\section*{Tunnelling current of a reverse-biased Schottky contact}

\textbf{Lecturer:} A metal meets an n-type semiconductor at $x=0$, under reverse bias. Energies are counted from the metal Fermi level. In the semiconductor the conduction-band edge is
\begin{equation}
E_c(x)=\phi-qFx ,\qquad x>0 ,
\label{edge}
\end{equation}
where $q>0$ is the elementary charge, $\phi$ is the barrier height as an energy and $F$ is the magnitude of the field. Electrons go from the metal into the semiconductor, and $J$ is the magnitude of their current density. The symbol $k$ is Boltzmann's constant and $T$ the temperature.

\textbf{Student:} The field in a depletion layer falls with depth. Why a straight line?

\textbf{Lecturer:} It is a premise: the field is uniform over the depth through which electrons tunnel. The image force is left out as well, so the barrier is a triangle. The semiconductor has one isotropic mass $m$, and its parabolic dispersion is continued below the band edge. The reverse bias is large enough that no electrons return to the metal.

\subsection*{Problem 1: Transmission through the triangle}

\emph{An electron has total energy $E$ and wave vector $\mathbf{k}_\parallel$ parallel to the interface, and $\mathbf{k}_\parallel$ is conserved. Find its transmission probability in the WKB approximation with unit prefactor.}

\textbf{Student:} Two electrons of equal energy can hit the interface at different angles. Surely one number for the energy cannot settle the transmission.

\textbf{Lecturer:} The total energy cannot, but one combination can. Inside the barrier the wave decays as $e^{-\int\kappa\,dx}$, and the dispersion reads
\begin{equation}
E=\phi-qFx+\frac{\hbar^2k_\parallel^2}{2m}-\frac{\hbar^2\kappa^2}{2m}.
\end{equation}
Define the energy left for motion along $x$,
\begin{equation}
W=E-\frac{\hbar^2k_\parallel^2}{2m},
\label{W}
\end{equation}
and solve for the decay constant:
\begin{equation}
\kappa(x)=\frac{\sqrt{2m(\phi-W-qFx)}}{\hbar}.
\end{equation}
The angle has dropped out, except through $W$.

\textbf{Student:} Then let $u=\phi-W$ be the depth below the barrier top. The electron leaves the barrier where $\kappa=0$, at $x=u/(qF)$.

\textbf{Lecturer:} Yes, and the WKB probability is the exponential of minus twice the integral of $\kappa$ up to that point:
\begin{equation}
P=\exp\!\left(-2\int_0^{u/(qF)}\!\kappa\,dx\right)
=\exp\!\left(-\frac{4\sqrt{2m}\,u^{3/2}}{3q\hbar F}\right),\quad u>0 .
\label{P}
\end{equation}
For $u<0$ the electron passes over the top, and we set $P=1$.

\subsection*{Problem 2: From one electron to a current density}

\emph{Sum over all electrons that the metal sends to the interface and reduce the current density to a single integral over $W$.}

\textbf{Lecturer:} Take as a premise that the metal offers one incoming state, with two spins, for each $\mathbf{k}_\parallel$ and $E$ that matters. Then
\begin{equation}
J=2q\int\!\frac{d^2k_\parallel}{(2\pi)^2}\int\!\frac{dk_x}{2\pi}\,v_x\,f(E)\,P(W),
\qquad f(E)=\frac{1}{1+e^{E/kT}} .
\end{equation}

\textbf{Student:} Here I object. The velocity $v_x$ belongs to the metal, whose bands are not parabolas of mass $m$. The answer must contain the metal's mass.

\textbf{Lecturer:} Look at the product $v_x\,dk_x$. At fixed $\mathbf{k}_\parallel$ the velocity is $v_x=\hbar^{-1}\partial E/\partial k_x$, so $v_x\,dk_x=dE/\hbar$ for any dispersion. The metal's band shape cancels. At fixed $\mathbf{k}_\parallel$ we also have $dE=dW$.

\textbf{Student:} So where does a mass enter at all?

\textbf{Lecturer:} Through definition \eqref{W}. Write $\varepsilon=\hbar^2k_\parallel^2/(2m)$, which gives $d^2k_\parallel/(2\pi)^2=m\,d\varepsilon/(2\pi\hbar^2)$ after the integral over direction. The occupation is then summed at fixed $W$:
\begin{equation}
\int_0^\infty\frac{d\varepsilon}{1+e^{(W+\varepsilon)/kT}}=kT\ln\!\left(1+e^{-W/kT}\right).
\end{equation}
Collecting factors, with $h=2\pi\hbar$,
\begin{equation}
J=\frac{A^*T}{k}\int P(W)\,\ln\!\left(1+e^{-W/kT}\right)dW,
\qquad A^*=\frac{4\pi q m k^2}{h^3}.
\label{J}
\end{equation}
The mass in the Richardson constant $A^*$ is therefore the semiconductor's.

\textbf{Student:} Let me test it with tunnelling switched off. Then $P=0$ below the top and $P=1$ above. For $\phi\gg kT$ the logarithm becomes $e^{-W/kT}$, and the integral from $\phi$ upward is $kT\,e^{-\phi/kT}$.

\textbf{Lecturer:} Which gives the thermionic current density
\begin{equation}
J_{\mathrm{th}}=A^*T^2e^{-\phi/kT}.
\label{Jth}
\end{equation}
We shall measure the tunnelling current against it.

\subsection*{Problem 3: The energy that carries the current}

\emph{For $0<W<\phi$, with $W$ several $kT$ above the Fermi level, find the energy at which the integrand of \eqref{J} is largest, and the value of its exponent there.}

\textbf{Student:} The metal has far more electrons near $W=0$ than near the top. Should the current not come from there?

\textbf{Lecturer:} Supply is one factor and transmission is the other. For $W$ several $kT$ above zero we replace $\ln(1+e^{-W/kT})$ by $e^{-W/kT}$. With $W=\phi-u$ the integrand is $e^{-\phi/kT}e^{\Phi(u)}$, where
\begin{equation}
\Phi(u)=\frac{u}{kT}-\frac{4\sqrt{2m}\,u^{3/2}}{3q\hbar F}.
\label{Phi}
\end{equation}
The first term is the gain in supply on going down from the top, the second is the loss in transmission.

\textbf{Student:} Setting the derivative to zero gives
\begin{equation}
\frac{1}{kT}=\frac{2\sqrt{2m\,u}}{q\hbar F}.
\end{equation}
The left side is constant and the right side grows with $u$, so there is one solution, and it is a maximum.

\textbf{Lecturer:} Square it, and call the solution $u_*$:
\begin{equation}
u_*=\frac{(q\hbar F)^2}{8m(kT)^2},\qquad W_*=\phi-u_* .
\label{ustar}
\end{equation}
Now the exponent. The condition for the maximum can be written as $4\sqrt{2m}\,u_*^{1/2}/(3q\hbar F)=2/(3kT)$, so the loss in transmission is two thirds of the gain in supply. What remains is one third:
\begin{equation}
\Phi(u_*)=\frac{u_*}{3kT}=\frac{(q\hbar F)^2}{24m(kT)^3}.
\label{Phistar}
\end{equation}

\textbf{Student:} The barrier height is missing from $u_*$. A taller barrier must surely change the depth at which electrons tunnel.

\textbf{Lecturer:} It moves $W_*$, but not the distance below the top. Raising $\phi$ at fixed $u$ multiplies the whole integrand by a constant, because the Boltzmann tail is exponential and the triangle looks the same from its top. A constant factor does not shift a maximum.

\subsection*{Problem 4: The closed form}

\emph{Expand $\Phi$ to second order about $u_*$ and integrate.}

\textbf{Student:} The first derivative vanishes at $u_*$. The second is
\begin{equation}
\Phi''(u_*)=-\frac{\sqrt{2m}}{q\hbar F\sqrt{u_*}}=-\frac{4mkT}{(q\hbar F)^2}.
\end{equation}

\textbf{Lecturer:} So near the maximum the integrand is a Gaussian with standard deviation
\begin{equation}
\sigma=\frac{q\hbar F}{2\sqrt{mkT}}=\sqrt{2u_*kT}.
\label{sigma}
\end{equation}
If nearly all of it lies between the Fermi level and the barrier top, the limits may be moved to $\pm\infty$, and the Gaussian integral is
\begin{equation}
\sqrt{2\pi}\,\sigma=q\hbar F\sqrt{\frac{\pi}{2mkT}}.
\end{equation}
Put this and \eqref{Phistar} into \eqref{J}:
\begin{equation}
J=\frac{A^*Tq\hbar F}{k}\sqrt{\frac{\pi}{2mkT}}\,
\exp\!\left[-\frac{\phi}{kT}+\frac{(q\hbar F)^2}{24m(kT)^3}\right].
\label{main}
\end{equation}

\textbf{Student:} I do not trust the prefactor. Are those units a current density?

\textbf{Lecturer:} Divide by \eqref{Jth} and use \eqref{ustar}:
\begin{equation}
\frac{J}{J_{\mathrm{th}}}=2\sqrt{\pi\lambda}\;e^{\lambda/3},
\qquad \lambda=\frac{u_*}{kT}.
\label{ratio}
\end{equation}
Since $\lambda$ is a pure number, $J$ has the units of $J_{\mathrm{th}}$. The enhancement by tunnelling depends on field, mass and temperature through $\lambda$ alone.

\subsection*{Problem 5: What ``well between'' means}

\emph{State when \eqref{main} holds, and find its first correction.}

\textbf{Student:} Here is my main complaint. Let $F$ go to zero in \eqref{main}. The prefactor sends $J$ to zero, yet \eqref{Jth} says that a thermionic current remains. The formula contradicts its own starting point.

\textbf{Lecturer:} The contradiction tells you which premise has failed. For $F\to0$ the depth $u_*$ shrinks as $F^2$ but $\sigma$ only as $F$, so the Gaussian spills over the barrier top. We need a measure of that. Substitute $u=u_*y^2$ in \eqref{Phi}, which gives
\begin{equation}
\Phi=\lambda\left(y^2-\tfrac23y^3\right),\qquad du=2u_*\,y\,dy .
\end{equation}
With $y=1+t$ the exponent becomes, without approximation,
\begin{equation}
\Phi=\lambda\left(\tfrac13-t^2-\tfrac23t^3\right).
\label{cubic}
\end{equation}

\textbf{Student:} The barrier top is $y=0$, hence $t=-1$. There $\Phi=0$, which lies $\lambda/3$ below the maximum.

\textbf{Lecturer:} And the Fermi level is $u=\phi$, hence $t_F=\sqrt{\phi/u_*}-1$. There $\Phi$ lies below its maximum by
\begin{equation}
D_F=\lambda\left(t_F^2+\tfrac23t_F^3\right).
\label{DF}
\end{equation}
The dominant energy is well between the two edges when $e^{-\lambda/3}\ll1$ and $e^{-D_F}\ll1$, with $u_*<\phi$.

\textbf{Student:} You also replaced the logarithm by an exponential. Below the Fermi level that is badly wrong.

\textbf{Lecturer:} It is, but in a harmless direction. Since $\ln(1+z)<z$ for $z>0$, the true integrand there is smaller than the continued Boltzmann one, and the latter keeps falling as $u$ grows beyond $u_*$. The second condition covers that region too.

\textbf{Student:} Suppose both edges are far away. The cubic term in \eqref{cubic} is still there, and you dropped it.

\textbf{Lecturer:} Then keep it. The integral over $u$ is
\begin{equation}
2u_*e^{\lambda/3}\int(1+t)\,e^{-\lambda t^2}e^{-2\lambda t^3/3}\,dt .
\end{equation}
Expand the last exponential to second order. Odd powers of $t$ integrate to zero, and the even terms up to order $1/\lambda$ are
\begin{equation}
1-\tfrac23\lambda\langle t^4\rangle+\tfrac29\lambda^2\langle t^6\rangle ,
\end{equation}
where the averages are over the Gaussian $e^{-\lambda t^2}$. They equal $\langle t^4\rangle=3/(4\lambda^2)$ and $\langle t^6\rangle=15/(8\lambda^3)$.

\textbf{Student:} That makes $-1/(2\lambda)+5/(12\lambda)$, so the factor is
\begin{equation}
1-\frac{1}{12\lambda}=1-\frac{kT}{12u_*}.
\label{corr}
\end{equation}

\textbf{Lecturer:} So as $\lambda$ grows at fixed $\phi/u_*>1$, the ratio of the full integral to \eqref{main} tends to one.

\subsection*{Problem 6: The slope of an Arrhenius plot}

\emph{At fixed field, with $\phi$ and $m$ independent of temperature, find the activation energy $E_a=-d\ln J/d(1/kT)$ from \eqref{main}.}

\textbf{Student:} The exponent starts with $-\phi/kT$. I would read the barrier height straight off the slope.

\textbf{Lecturer:} Differentiate the whole expression first. Let $\beta=1/kT$. The prefactor varies as $T^{1/2}$, that is as $\beta^{-1/2}$, so
\begin{equation}
\ln J=\mathrm{const}-\tfrac12\ln\beta-\phi\beta+\frac{(q\hbar F)^2}{24m}\beta^3 .
\end{equation}
Therefore
\begin{equation}
E_a=\phi-\frac{(q\hbar F)^2}{8m(kT)^2}+\frac{kT}{2}=W_*+\frac{kT}{2}.
\label{Ea}
\end{equation}

\textbf{Student:} So the slope gives the dominant energy plus half of $kT$, and my reading would miss the barrier by $u_*-kT/2$.

\textbf{Lecturer:} Exactly that difference. And $E_a$ itself depends on temperature through $u_*$, so the plot is curved.

\subsection*{Problem 7: Nickel on gallium nitride}

\emph{A model Ni contact on GaN is at 400 K, with a field of 0.8 MV/cm at the interface. Take an assumed barrier height of 1.0 eV and an assumed isotropic mass of 0.2 free-electron masses. Find the current density, and check the conditions of Problem 5.}

\textbf{Student:} If the barrier and the mass are assumed, what does the answer say about a real contact?

\textbf{Lecturer:} It is the answer of the model. Its use here is to show the formula at work and to test it against the integral from which it came. Begin with the energies.

\textbf{Student:} The thermal energy $kT$ is 34.5 meV. Equation \eqref{ustar} gives $u_*$ as 0.257 eV, so the dominant energy $W_*$ is 0.743 eV above the metal Fermi level. An electron there tunnels through 3.21 nm. The width $\sigma$ from \eqref{sigma} is 0.133 eV.

\textbf{Lecturer:} And the edges?

\textbf{Student:} The Fermi level is more than five $\sigma$ below $W_*$. The barrier top worries me: it is less than two $\sigma$ above. I would call that a clipped Gaussian and reject the formula.

\textbf{Lecturer:} Keep the objection until we have both numbers. The parameter $\lambda$ is 7.44. The exponent at the barrier top lies 2.48 below its maximum, and at the Fermi level it lies 11.7 below. Now the current density.

\textbf{Student:} The Richardson constant from \eqref{J} is 24.0 A\,cm$^{-2}$\,K$^{-2}$. Equation \eqref{main} then gives a current density of 1.12 A/m$^2$. The thermionic value from \eqref{Jth} is 9.67 mA/m$^2$, so tunnelling raises the current by a factor of 116.

\textbf{Lecturer:} Now your objection. Return to \eqref{J} and integrate it numerically, with the full logarithm, with $P$ from \eqref{P} below the top and with $P=1$ above. Start at $W=-\phi$, with the metal band reaching at least that far down. In the variable $s=(\phi-W)/kT$ the integral reads
\begin{equation}
\frac{J_{\mathrm{num}}}{J_{\mathrm{th}}}=
\int_{-\infty}^{2\phi/kT}\! e^{\phi/kT}\ln\!\left(1+e^{s-\phi/kT}\right)P(s)\,ds ,
\end{equation}
with $P(s)=\exp[-2s^{3/2}/(3\sqrt\lambda)]$ for $s>0$.

\textbf{Student:} That gives 1.10 A/m$^2$. The closed form divided by this value is 1.014, a deviation below 3 per cent. Why did the nearby barrier top not spoil it?

\textbf{Lecturer:} Part of the Gaussian does extend past the top, but electrons above the barrier carry current too. In units of $J_{\mathrm{th}}$ they contribute 1.00, against a total of 114. The comparison of the two complete integrals settles the matter for these parameters.

\textbf{Student:} Then how far may I turn the field before the formula leaves its range?

\textbf{Lecturer:} Mark two fields with \eqref{ustar}. At the upper one $u_*=\phi$, and the dominant energy has reached the Fermi level. At the lower one $u_*=3kT$, and the integrand at the barrier top is $1/e$ of its maximum:
\begin{equation}
F_{\mathrm{up}}=\frac{kT\sqrt{8m\phi}}{q\hbar},\qquad
F_{\mathrm{low}}=\frac{kT\sqrt{24mkT}}{q\hbar}.
\end{equation}

\textbf{Student:} These are 1.58 MV/cm and 0.508 MV/cm, and our field lies between them.

The test of the closed form \eqref{main} against the numerical integral of \eqref{J} can be repeated at other fields, and both current densities are plotted here against $F$ at 400 K, with a barrier of 1.0 eV and a mass of 0.2 free-electron masses. Towards low field the integral levels off at $J_{\mathrm{th}}$ while the closed form keeps falling, and beyond $F_{\mathrm{up}}$ the closed form climbs well above the integral. Between the two marked fields the curves run close together, and they begin to separate as $F_{\mathrm{up}}$ is approached.

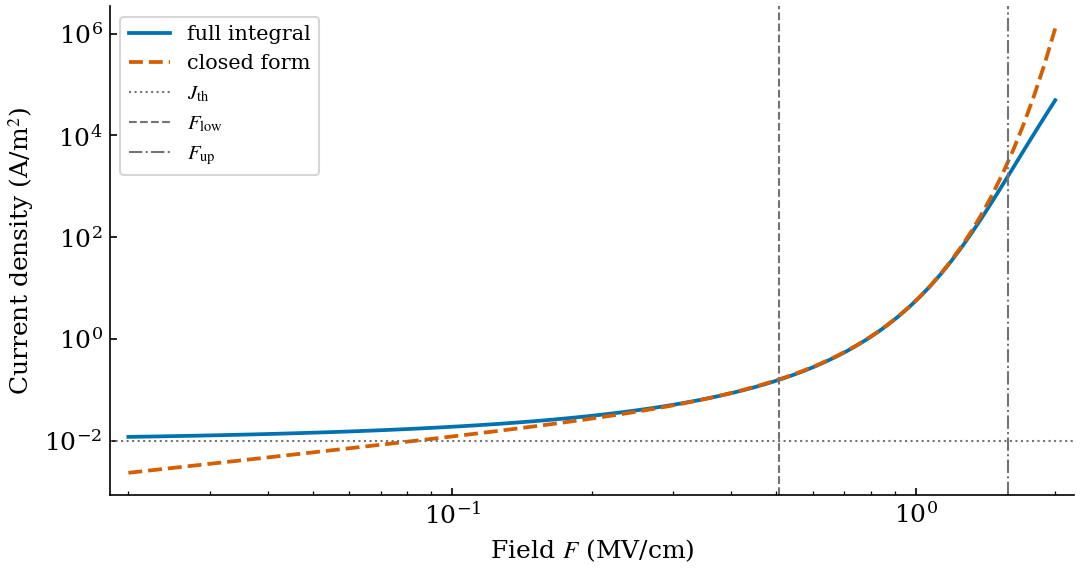

\textbf{Lecturer:} One last number: the Arrhenius slope at this field and temperature.

\textbf{Student:} From \eqref{Ea} it is 0.761 eV, while the barrier that went into the model is 1.0 eV. The difference is the depth at which the electrons tunnel, less half of $kT$.